# Which changes make more of the imprint stay?

**The question.** I press a model of a lightly entangled thermoplastic resist at constant stress for 10 minutes, then release it at the same temperature. A fraction $f$ of the strain present just before release remains after full recovery. How does $f$ respond if I change one of these, starting from the reference case each time?

1. Double the stress.
2. Halve the flow viscosity $\eta$.
3. Double the hold time $T$.
4. Double the retardation time $\tau$ at fixed $E_2$.
5. Halve $E_2$ at fixed $\tau$.
6. Press and release at a higher temperature, at which both viscosities of the model are halved and both moduli are unchanged.

## Model

I use a linear Burgers element at small strain: a spring $E_1$, a dashpot $\eta$ and a Kelvin–Voigt element in series. Compression counts as positive, and all moduli and viscosities refer to uniaxial loading. The film starts unstrained, and the stress $\sigma$ is switched on and off as a step.

The Kelvin–Voigt element obeys $\sigma=E_2\varepsilon_2+\eta_2\dot\varepsilon_2$, with $\tau=\eta_2/E_2$. Starting from zero, it reaches $\varepsilon_2(T)=\sigma(1-e^{-T/\tau})/E_2$. The total strain just before release is therefore

$$\varepsilon(T)=\sigma\left[\frac1{E_1}+\frac{1-e^{-T/\tau}}{E_2}+\frac T\eta\right].$$

On release the spring $E_1$ recovers at once. At a time $u$ after release, $\varepsilon_2=\varepsilon_2(T)\,e^{-u/\tau}$, which tends to zero. The dashpot keeps $\sigma T/\eta$. Hence

$$f=\frac{T/\eta}{C+T/\eta},\qquad C=\frac1{E_1}+\frac{1-e^{-T/\tau}}{E_2}.$$

I find it easier to reason with the ratio of permanent to recoverable strain,

$$q=\frac f{1-f}=\frac{T}{\eta\,C}.$$

If a change multiplies $q$ by $m$, the new fraction is

$$f'=\frac{mf}{1+(m-1)f}.$$

So $f$ rises for $m>1$ and falls for $m<1$.

## Prediction by reasoning

**Stress.** It cancels from $f$, so $m=1$. The permanent and recoverable strains both double.

**Flow viscosity.** $C$ does not contain $\eta$. Halving $\eta$ gives $m=2$, and $f$ rises to $2f/(1+f)$.

**Hold time.** The flow doubles, but the retarded strain also grows. Since $1-e^{-2T/\tau}=(1-e^{-T/\tau})(1+e^{-T/\tau})$, the retarded term grows by the factor $1+e^{-T/\tau}$, while the $E_1$ term stays put. Thus

$$\frac{2}{1+e^{-T/\tau}}<m<2.$$

I expect a rise, but a smaller one than from halving $\eta$.

**Retardation time.** A slower element stores less strain during the hold. Its term is divided by $1+e^{-T/(2\tau)}$, with the original $\tau$ in the exponent. Therefore $1<m<1+e^{-T/(2\tau)}$, and $f$ rises.

**Retarded modulus.** Halving $E_2$ doubles one of the two terms in $C$. Therefore $1/2<m<1$, and $f$ falls.

**Temperature.** Halving both viscosities halves $\eta$ and $\tau$. Both $T/\eta$ and $T/\tau$ double, just as they do when $T$ doubles. The answer must equal that of the longer hold.

## Calculation

My assumed model parameters are $E_1=$ 10 MPa, $E_2=$ 1 MPa, $\eta=$ 1000 MPa s, $\tau=$ 200 s and $\sigma=$ 0.02 MPa. With $T=$ 600 s, the strain before release is 0.0330, of which 0.0120 is permanent. The reference fraction is $f=$ 0.364.

The bounds now have values: $m$ lies between 1.905 and 2 for the doubled hold, and between 1 and 1.223 for the doubled $\tau$. These ranges do not overlap, so the longer hold must raise $f$ more than the slower retardation does.

| Change | $m$ | New $f$ | Change in $f$ |
|---|---:|---:|---:|
| Stress doubled | 1 | 0.364 | 0 |
| $\eta$ halved | 2 | 0.533 | 0.170 |
| $T$ doubled | 1.914 | 0.522 | 0.159 |
| $\tau$ doubled | 1.198 | 0.406 | 0.043 |
| $E_2$ halved | 0.525 | 0.231 | -0.133 |
| Higher temperature | 1.914 | 0.522 | 0.159 |

The signs and bounds agree with my predictions.

Do the effects of $\eta$, $\tau$ and $E_2$ depend on how long I hold the stress? The plot shows $f$ against $T$ for the reference case and for one change at a time, with $E_1=$ 10 MPa throughout and the unchanged parameters at $E_2=$ 1 MPa, $\eta=$ 1000 MPa s and $\tau=$ 200 s. Halving $\eta$ still gives a clear gain in long holds and halving $E_2$ a clear loss, whereas the curve for doubled $\tau$ runs back into the reference curve.

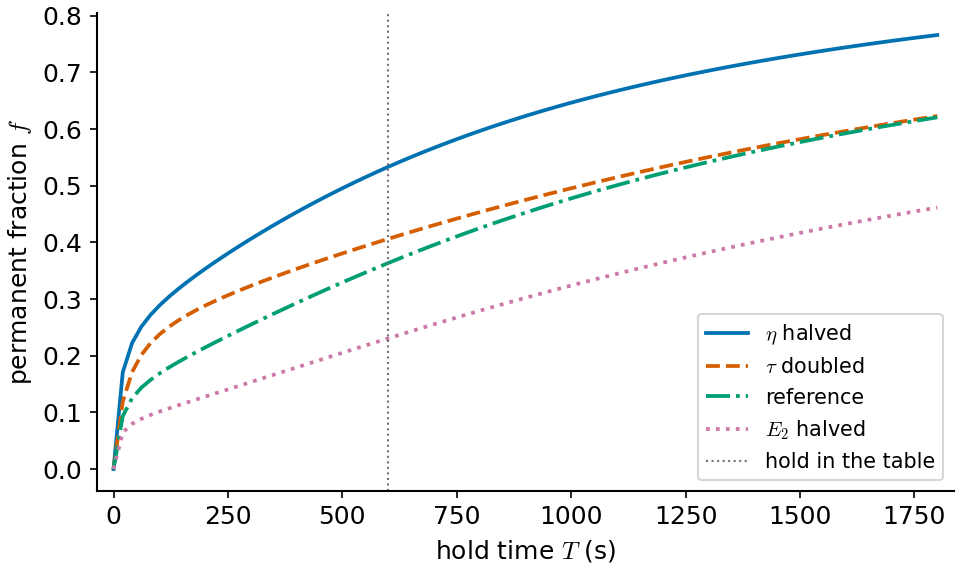

I must keep the fraction apart from the depth of the imprint. Doubling $\tau$ raises $f$, yet the permanent strain stays at 0.0120, because $\sigma T/\eta$ contains no $\tau$. What changes is the strain before release, which drops from 0.0330 to 0.0295. Halving $\eta$ or doubling $T$, by contrast, doubles the permanent strain itself.